# Reorganisation energy for electron transfer between two traps in a polar oxide

Dear colleague,

If an electron is moved suddenly between two traps in a polar oxide, with the ions still in equilibrium with its first site, the ions are left polarised for the wrong site. The free energy of that mismatch is the outer reorganisation energy $\lambda_o$. For two spherical sites of radii $a_1$ and $a_2$, with centres a distance $R>a_1+a_2$ apart,

$$
\lambda_o=\frac{e^2}{4\pi\varepsilon_0}\left(\frac{1}{2a_1}+\frac{1}{2a_2}-\frac1R\right)\left(\frac{1}{\varepsilon_{op}}-\frac{1}{\varepsilon_s}\right).
$$

Below I derive this twice, first from the work of charging and then from the energy stored in the lattice polarisation.

## Model and definition

The system is a model memory oxide, infinite and isotropic. Its relative permittivity is $\varepsilon_s$ when electrons and ions both respond, and $\varepsilon_{op}<\varepsilon_s$ when the electrons respond but the ions are held. The electronic polarisation follows every charge at once. The ionic polarisation is slow and classical.

Each trap carries its charge uniformly on a spherical shell. The dielectric response continues through the interior of both shells, a premise that I relax near the end. One electron moves from site 1 to site 2. With $e>0$, the site charges change by

$$
\Delta q_1=+e,\qquad \Delta q_2=-e .
$$

Call the charge distribution before the transfer $i$ and the one after it $f$. Then $\lambda_o$ is defined as follows: keep the charges of state $i$, and move the slow polarisation from its equilibrium with $i$ to its equilibrium with $f$. The rise in free energy at constant temperature is $\lambda_o$. Both derivations calculate this quantity.

## First derivation: charging in two stages

**Potentials of the shells.** In a uniform medium of permittivity $\varepsilon$, a shell with charge $q$ and radius $a$ has the potential $q/(4\pi\varepsilon_0\varepsilon r)$ outside and the constant value $q/(4\pi\varepsilon_0\varepsilon a)$ on its surface. The potential due to the other shell is harmonic throughout the region that the first shell encloses. Its mean over the first shell therefore equals its value at the centre, which is that of a point charge at distance $R$. The mean potentials on the two shells are

$$
\phi_m=\frac1\varepsilon\sum_n K_{mn}q_n,\qquad
K_{11}=\frac{1}{4\pi\varepsilon_0a_1},\quad
K_{22}=\frac{1}{4\pi\varepsilon_0a_2},\quad
K_{12}=K_{21}=\frac{1}{4\pi\varepsilon_0R}.
$$

I write $q$ for the pair of initial charges, $\Delta$ for the pair of changes, and $uKv$ for $\sum_{mn}u_mK_{mn}v_n$. Because $K$ is symmetric, $uKv=vKu$.

**Stage I: slow charging with the full response.** Take the charges from $q$ to $q+\Delta$ along $q+x\Delta$, with $x$ running from 0 to 1, so slowly that the ions stay in equilibrium. The reversible work is

$$
W_I=\int_0^1\frac{\Delta K(q+x\Delta)}{\varepsilon_s}\,dx
=\frac{1}{\varepsilon_s}\left(\Delta Kq+\tfrac12\,\Delta K\Delta\right).
$$

The slow polarisation is now in equilibrium with the final charges.

**Stage II: return with the ions frozen.** Hold the ionic polarisation and take the charges back along $q+\Delta-y\Delta$, with $y$ running from 0 to 1. The frozen ions contribute a fixed potential. The electrons alone respond to the change $-y\Delta$, so the change in potential carries $1/\varepsilon_{op}$:

$$
\phi(y)=\frac{K(q+\Delta)}{\varepsilon_s}-\frac{y\,K\Delta}{\varepsilon_{op}} .
$$

The charge increment is $-\Delta\,dy$, and the work is

$$
W_{II}=-\int_0^1\Delta\,\phi(y)\,dy
=-\frac{\Delta Kq+\Delta K\Delta}{\varepsilon_s}+\frac{\Delta K\Delta}{2\varepsilon_{op}} .
$$

**Sum.** The charges are back at their initial values, while the slow polarisation is the one that belongs to the final state. This is the state in the definition of $\lambda_o$. Binding energies that depend on the site charges alone cancel, because the charges have gone out and come back. The terms in $\Delta Kq$ cancel as well:

$$
\lambda_o=W_I+W_{II}=\tfrac12\,\Delta K\Delta\left(\frac1{\varepsilon_{op}}-\frac1{\varepsilon_s}\right).
$$

With $\Delta=(e,-e)$,

$$
\tfrac12\,\Delta K\Delta=\frac{e^2}{2}\left(K_{11}+K_{22}-2K_{12}\right)
=\frac{e^2}{4\pi\varepsilon_0}\left(\frac1{2a_1}+\frac1{2a_2}-\frac1R\right),
$$

which gives the stated result. The initial charges have dropped out: within this model, traps that are neutral when empty and traps that are charged when empty have the same $\lambda_o$.

## Second derivation: energy of the lattice polarisation

This route uses no charging path. It treats the slow polarisation $\mathbf P(\mathbf r)$ as the coordinate of the reaction and asks how far apart its two equilibrium patterns lie.

**Free energy at fixed charges.** Take $\mathbf P$ irrotational, as it is in both equilibrium states of a uniform isotropic medium. Then the displacement field

$$
\mathbf D=\varepsilon_0\varepsilon_{op}\mathbf E+\mathbf P
$$

is irrotational too. Its divergence is the site charge density, so the site charges fix $\mathbf D$ for every such $\mathbf P$. The electric field and the electronic polarisation together store $\varepsilon_0\varepsilon_{op}E^2/2$ per volume. Let the ions store a local elastic energy proportional to $P^2$. The free energy is then

$$
G[\mathbf P]=\int\left[\frac{(\mathbf D-\mathbf P)^2}{2\varepsilon_0\varepsilon_{op}}+\frac{P^2}{2\varepsilon_0(\varepsilon_s-\varepsilon_{op})}\right]dV .
$$

The second coefficient is set by the static response. Setting the derivative with respect to $\mathbf P$ to zero gives

$$
\mathbf P_{eq}=\frac{\varepsilon_s-\varepsilon_{op}}{\varepsilon_s}\,\mathbf D ,
$$

and inserting this in the definition of $\mathbf D$ gives $\mathbf D=\varepsilon_0\varepsilon_s\mathbf E$, as required.

**Displacement between the minima.** The integrand is quadratic in $\mathbf P$. Its second derivative is

$$
\kappa=\frac{1}{\varepsilon_0}\left(\frac1{\varepsilon_{op}}+\frac1{\varepsilon_s-\varepsilon_{op}}\right)
=\frac{\varepsilon_s}{\varepsilon_0\varepsilon_{op}(\varepsilon_s-\varepsilon_{op})} ,
$$

which is the same for states $i$ and $f$. With $\Delta\mathbf D=\mathbf D_f-\mathbf D_i$, the cost of giving state $i$ the polarisation of state $f$ is

$$
\lambda_o=\frac\kappa2\int\left(\frac{\varepsilon_s-\varepsilon_{op}}{\varepsilon_s}\right)^2(\Delta\mathbf D)^2\,dV
=\frac{1}{2\varepsilon_0}\left(\frac1{\varepsilon_{op}}-\frac1{\varepsilon_s}\right)\int(\Delta\mathbf D)^2\,dV .
$$

**The field integral.** Write $\Delta\mathbf D=\mathbf D_1-\mathbf D_2$, where $\mathbf D_1$ and $\mathbf D_2$ are the fields of a charge $+e$ on shell 1 and on shell 2. Each field vanishes inside its own shell. The square terms are

$$
\int D_1^2\,dV=\int_{a_1}^{\infty}\left(\frac{e}{4\pi r^2}\right)^2 4\pi r^2\,dr=\frac{e^2}{4\pi a_1},
\qquad
\int D_2^2\,dV=\frac{e^2}{4\pi a_2}.
$$

For the cross term, use spheres of radius $r$ about site 1. On such a sphere outside shell 1, $\mathbf D_1$ is radial with magnitude $e/(4\pi r^2)$. By Gauss's law the flux of $\mathbf D_2$ through it is the part of shell 2's charge that it encloses, $e\,f(r)$. Hence

$$
\int\mathbf D_1\cdot\mathbf D_2\,dV=\frac{e^2}{4\pi}\int_{a_1}^{\infty}\frac{f(r)}{r^2}\,dr .
$$

A point on shell 2 whose radius makes an angle $\theta$ with the direction from site 1 to site 2 lies at a distance $r$ from site 1, where $r^2=R^2+a_2^2+2Ra_2\cos\theta$. A uniform shell has equal charge in equal intervals of $\cos\theta$. Therefore

$$
f(r)=\frac{r^2-(R-a_2)^2}{4Ra_2}\qquad\text{for } R-a_2<r<R+a_2,
$$

with $f=0$ at smaller $r$ and $f=1$ at larger $r$. Since $R-a_2>a_1$, the whole rise of $f$ lies within the range of integration, and

$$
\int_{a_1}^{\infty}\frac{f}{r^2}\,dr
=\int_{R-a_2}^{R+a_2}\frac{r^2-(R-a_2)^2}{4Ra_2\,r^2}\,dr+\frac1{R+a_2}
=\frac{a_2}{R(R+a_2)}+\frac1{R+a_2}=\frac1R .
$$

Collecting the three terms,

$$
\int(\Delta\mathbf D)^2\,dV=\frac{e^2}{4\pi}\left(\frac1{a_1}+\frac1{a_2}-\frac2R\right).
$$

Multiplication by the prefactor reproduces the stated $\lambda_o$. The distance term comes from the overlap of the two fields.

## From the polarisation to a barrier

The second route gives the free-energy curves as well. Let $\mathbf P=\mathbf P_i+x(\mathbf P_f-\mathbf P_i)$, and let $\Delta G^\circ$ be the difference between the two minima, with site energies included. Measured from the minimum of state $i$,

$$
G_i=\lambda_o x^2,\qquad G_f=\lambda_o(1-x)^2+\Delta G^\circ .
$$

At $x=0$ the vertical gap is $\lambda_o+\Delta G^\circ$. The curves cross at $x=(1+\Delta G^\circ/\lambda_o)/2$, where

$$
\Delta G^\ddagger=\frac{(\lambda_o+\Delta G^\circ)^2}{4\lambda_o}.
$$

This is the lowest crossing point: $G_f-G_i$ is linear in $\mathbf P$ and changes along $\mathbf P_f-\mathbf P_i$, while a displacement at right angles to that direction raises both energies equally. For equal minima and an electronic coupling too weak to lower the crossing, the barrier is $\lambda_o/4$.

How does the barrier change when the final state lies lower than the initial one? The plot shows $G_i$ and $G_f$ along $x$ in units of $\lambda_o$, with $G_f$ drawn for $\Delta G^\circ=0$ and for $\Delta G^\circ=-\lambda_o/2$. Lowering the final minimum by this amount moves the crossing from $x=1/2$ to $x=1/4$ and reduces the barrier from $\lambda_o/4$ to $\lambda_o/16$.

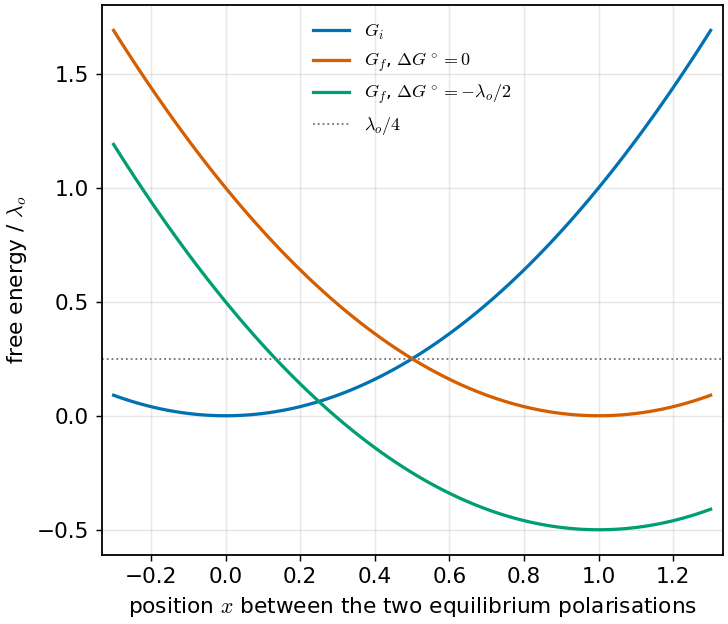

## A numerical case

For the model oxide I assume $\varepsilon_{op}=$ 4 and $\varepsilon_s=$ 20, and trap radii $a_1=$ 2.0 Å and $a_2=$ 2.5 Å. The barrier column takes $\Delta G^\circ=0$.

| $R$ (Å) | $\lambda_o$ (eV) | $\lambda_o/4$ (eV) |
|---|---|---|
| 7 | 0.885 | 0.221 |
| 9 | 0.976 | 0.244 |
| 11 | 1.03 | 0.259 |

The two charging stages can be followed at $R=$ 7 Å. Let the traps be neutral when empty, so that the initial charges are $(-e,0)$. Stage I takes −0.0360 eV of work. It is negative because the charge ends on the larger shell, which has the lower charging energy. Stage II takes 0.921 eV, and the sum is the first entry for $\lambda_o$ in the table.

For data at several separations, plot $\lambda_o$ against $1/R$. With radii and permittivities fixed, the model gives a straight line of slope

$$
-\frac{e^2}{4\pi\varepsilon_0}\left(\frac1{\varepsilon_{op}}-\frac1{\varepsilon_s}\right),
$$

here −2.88 eV Å. The slope contains no radius, so it tests the dielectric factor separately. The intercept at $1/R=0$ then gives the sum $1/a_1+1/a_2$.

## If the trap interiors hold no slow polarisation

Now let the interior of each shell have permittivity $\varepsilon_{op}$ at all times, so that the ions respond outside the shells alone. The charging argument still holds, with $K/\varepsilon_s$ replaced by the symmetric potential coefficients of the new geometry. With the ions frozen the medium is uniform, and $K/\varepsilon_{op}$ is unchanged.

In the static medium, a charge $q$ on shell 1 produces the field $E_0=q/(4\pi\varepsilon_0\varepsilon_sR^2)$ at the centre of sphere 2. Continuity of the potential and of the normal displacement at $r=a_2$ gives the sphere an added outer potential $B\cos\theta/r^2$, with $\theta$ measured from the direction of $E_0$ and

$$
B=-a_2^3E_0\,\frac{\varepsilon_s-\varepsilon_{op}}{\varepsilon_{op}+2\varepsilon_s}.
$$

At site 1, where $\cos\theta=-1$ and $r=R$, this potential is $-B/R^2$. It adds to the diagonal coefficient of site 1. Its mean over shell 2 is zero, so the off-diagonal coefficient is unchanged at this order. Sphere 1 acts on site 2 in the same way. To leading order in $1/R$,

$$
\delta\lambda_o=-\frac{e^2}{8\pi\varepsilon_0}\,\frac{\varepsilon_s-\varepsilon_{op}}{\varepsilon_s(\varepsilon_{op}+2\varepsilon_s)}\,\frac{a_1^3+a_2^3}{R^4}.
$$

The correction falls off as $a^3/R^4$. At $R=$ 7 Å it is −1.29 meV, less than a hundredth of $\lambda_o$ in magnitude.

## What each route assumes

**Both routes** assume a linear, isotropic and infinite dielectric, a clean division into fast electronic and slow ionic response, uniformly charged shells that do not overlap, and transfer of one whole electron. Rearrangement of the bonds within a trap is not part of $\lambda_o$.

**The charging route** needs potentials that are linear in the charges, with symmetric coefficients, and a reversible first stage. It needs no expression for the energy density of the lattice. For that reason it carried over directly to trap interiors without slow polarisation. Uniformity enters when the coefficients are set equal to $K/\varepsilon$.

**The polarisation route** needs more detail: a local elastic energy, quadratic in $\mathbf P$, with the same stiffness everywhere and in both charge states. Uniformity enters at the start, because it makes $\mathbf D$ independent of $\mathbf P$. In return, this route supplies the energy of every intermediate polarisation on the path, and with it the barrier.